Question: Can I get an anharmonic RRKM rate for CH₄ by dividing by the density factor?

I want the classical RRKM rate constant for CH₄ → CH₃ + H in a model with s = 9 vibrations and no rotation. Four modes are Morse C–H stretches, V(r) = D(1 − e^(−ar))², where r is the displacement from equilibrium. They have an assumed depth D = 4.5 eV and an assumed harmonic wavenumber of 3000 cm⁻¹ (frequency ν). The other five are harmonic bends with an assumed wavenumber of 1400 cm⁻¹.

At the transition state one stretch has become the reaction coordinate, at potential energy D, and I assume that the other eight modes are unchanged. The energy E is measured from the bottom of the well. At E = 2D, is it enough to work out the factor by which the Morse modes raise the density of states and divide the harmonic rate by it?

Answer

No. Three of the Morse stretches are still present at the transition state, and their effect there cancels part of that factor.

Take these premises: the mode energies add, states are counted classically, energy is redistributed statistically, and no trajectory recrosses the transition state. A Morse mode is counted while it is bound, with energy 0 ≤ ε < D, in the reactant and the transition state alike. With four equivalent bonds the RRKM rate constant is

k(E) = 4 N‡(E − D)/[h ρ(E)],   (1)

where ρ is the reactant's density of states and N‡(E′) is the number of states of the eight transition-state modes with energy up to E′.

If all modes are harmonic (subscript h),

ρ_h(E) = E^(s−1)/[(s − 1)! ∏ hνᵢ],

N‡_h(E′) = E′^(s−1)/[(s − 1)! ∏‡ hνᵢ].

The product ∏‡ lacks one stretch. The bend frequencies therefore cancel, and with x = E/D

k_h = 4ν (1 − 1/x)^(s−1).   (2)

A wrong attempt

This attempt follows your proposal, and the rate it reaches is wrong.

Step 1. The classical density of states of one oscillator is its period divided by h. Put u = ε/D and w = 1 − e^(−ar). For reduced mass μ the harmonic frequency is ν = (a/2π)√(2D/μ), and the period is

(1/(πν)) ∫ dw/[(1 − w)√(u − w²)] = 1/[ν√(1 − u)],

with w running from −√u to √u. Hence

ρ₁(ε) = 1/[hν√(1 − ε/D)].   (3)

Step 2. Convolve m such densities with the density of s − m harmonic modes, which is proportional to (energy)^(s−m−1)/(s − m − 1)!. Dividing by ρ_h gives the anharmonic density factor

Fₘ(x) = (s − 1)!/[(s − m − 1)! x^(s−1)] × ∫ (x − u₁ − … − uₘ)^(s−m−1) ∏ [duᵢ/√(1 − uᵢ)],   (4)

where the integral covers 0 ≤ uᵢ < 1 with u₁ + … + uₘ ≤ x.

For x ≤ 1 this is the average of ∏(1 − uᵢ)^(−1/2) over the energy shell of s harmonic modes. The product expands as 1 + Σuᵢ/2 + …, and each mode on that shell has mean energy E/s. Allowing each Morse mode its own depth Dᵢ, with E below the smallest, we get to first order

ρ/ρ_h = 1 + Σ E/(2sDᵢ) + …   (5)

For one Morse mode among s at E = D, the integral (4) is elementary:

F₁(1) = (s − 1) ∫₀¹ (1 − u)^(s−5/2) du = (s − 1)/(s − 3/2).   (6)

Replacing the average of the product by the product of the averages then gives Troe's factor F_anh = [(s − 1)/(s − 3/2)]^m. For s = 9 and m = 4 it is 1.295, while (4) gives F₄(1) = 1.290. The energy E = 2D lies outside the range of (5) and (6), so we integrate (4) numerically and find F₄(2) = 1.90.

Step 3. Put ρ = F₄ρ_h into (1) and keep N‡ = N‡_h:

k_wrong = k_h/F₄(x).   (7, wrong)

At E = 2D, equation (2) gives k_h = 1.41 × 10¹² s⁻¹, and so k_wrong = 7.38 × 10¹¹ s⁻¹.

The symptom

Average the rate over a Boltzmann distribution. Write β = 1/(k_B T) and b = βD. By (3), the partition function of a bound Morse mode is g/(βhν), with

g = b ∫₀¹ e^(−bu) du/√(1 − u).

The reactant's partition function is thus Q = g⁴Q_h. Inserting (1) and integrating by parts gives

k(T) = (1/Q) ∫ k(E) ρ(E) e^(−βE) dE = 4 Q‡ e^(−b)/(βhQ),   (8)

where Q‡ is the partition function of the eight transition-state modes. Because the mode energies add, Q and Q‡ are products over modes, and the eight unchanged modes must cancel. The breaking bond remains:

k(T) = 4ν e^(−b)/g.   (9)

Now average (7) instead. It has k_wrong ρ = 4N‡_h/h, so the harmonic Q‡_h appears in the numerator of (8) and g⁴Q_h in the denominator:

k_wrong(T) = 4ν e^(−b)/g⁴.   (10)

There are three factors of g too many, one for each C–H bond that does not break. The thermal rate has come to depend on the anharmonicity of modes that are the same in the reactant and the transition state, which contradicts (9). At T = 3000 K the model has g = 1.032, and (10) falls below (9) by 8.9 %.

The faulty line

Steps 1 and 2 stand. The fault is "keep N‡ = N‡_h" in Step 3. It treats the three surviving stretches as Morse oscillators in the denominator of (1) and as harmonic oscillators in the numerator.

The mended derivation

The transition state has three Morse stretches and five harmonic bends. The sum of states of the bends is proportional to (energy)⁵/5!, which has the same form as the density of six harmonic modes. Convolving it with three densities (3) gives the integral (4) again, with m = 3 and s − m − 1 = 5. The value of s therefore stays 9: passing from a density to a sum of states restores the power of energy lost with the reaction coordinate.

The available energy is E − D, so

N‡(E − D) = F₃(x − 1) N‡_h(E − D),

and (1) becomes

k = k_h F₃(x − 1)/F₄(x).   (11)

The Boltzmann average now contains Q‡ = g³Q‡_h. This cancels three of the four factors of g in Q, so (11) reproduces (9).

The cancellation can also be seen in a simpler model, with a general threshold E₀ and a single Morse mode, which survives at the transition state and has a depth Dᵢ much larger than E. Take all the other modes as harmonic, including the one that becomes the reaction coordinate, so that (5) applies to both counts. To first order, that mode contributes to k/k_h − 1 the amount

(E − E₀)/(2sDᵢ) − E/(2sDᵢ) = −E₀/(2sDᵢ).

The parts that grow with E cancel. Correcting ρ alone leaves −E/(2sDᵢ), which overstates that mode's effect by the factor E/E₀. In the methane model E exceeds D, so the numbers below come from the full integral (4).

The size of the error

Dividing (7) by (11) gives

k_wrong/k = 1/F₃(x − 1).

As E falls to the threshold, F₃ tends to 1 by (5), and both versions give k/k_h → 0.775. A check at the threshold therefore cannot reveal the slip. At higher energies the model gives:

• E = 3D/2: F₄ = 1.53 and F₃ = 1.09. The ratio k/k_h is 0.713, against the wrong value 0.653, which is 8.5 % too low.

• E = 2D: F₄ = 1.90 and F₃ = 1.21. The ratio k/k_h is 0.636, against the wrong value 0.525, which is 17.5 % too low.

• E = 3D: F₄ = 2.75 and F₃ = 1.63. The ratio k/k_h is 0.594, against the wrong value 0.364, which is 38.7 % too low.

The error grows from each of these energies to the next. At all three, 1 < F₃ < F₄, so the cancellation is partial and the anharmonic rate lies between the wrong rate and the harmonic one.

How quickly do the two rates part as the energy rises above the threshold? The plot shows k/k_h from (11) and from the wrong form (7) against x = E/D, for s = 9 with four Morse stretches. Both curves start from 0.775 at the threshold, but the density correction alone falls to 0.364 at E = 3D, while the three surviving stretches hold the correct ratio at 0.594.

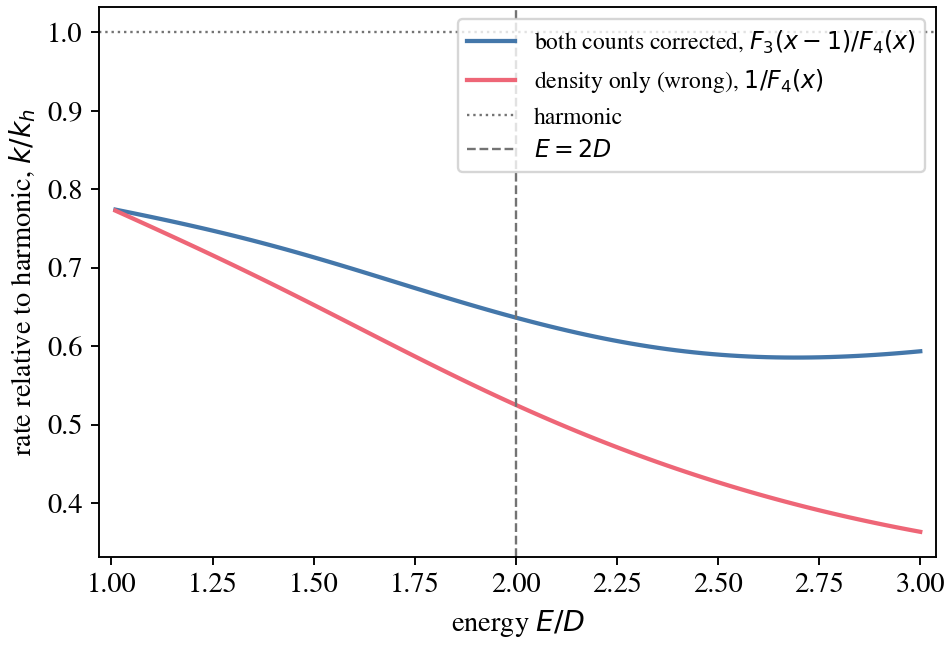

At your energy E = 2D, the rate constant of the model is k = 8.94 × 10¹¹ s⁻¹, where the density correction alone gave 7.38 × 10¹¹ s⁻¹.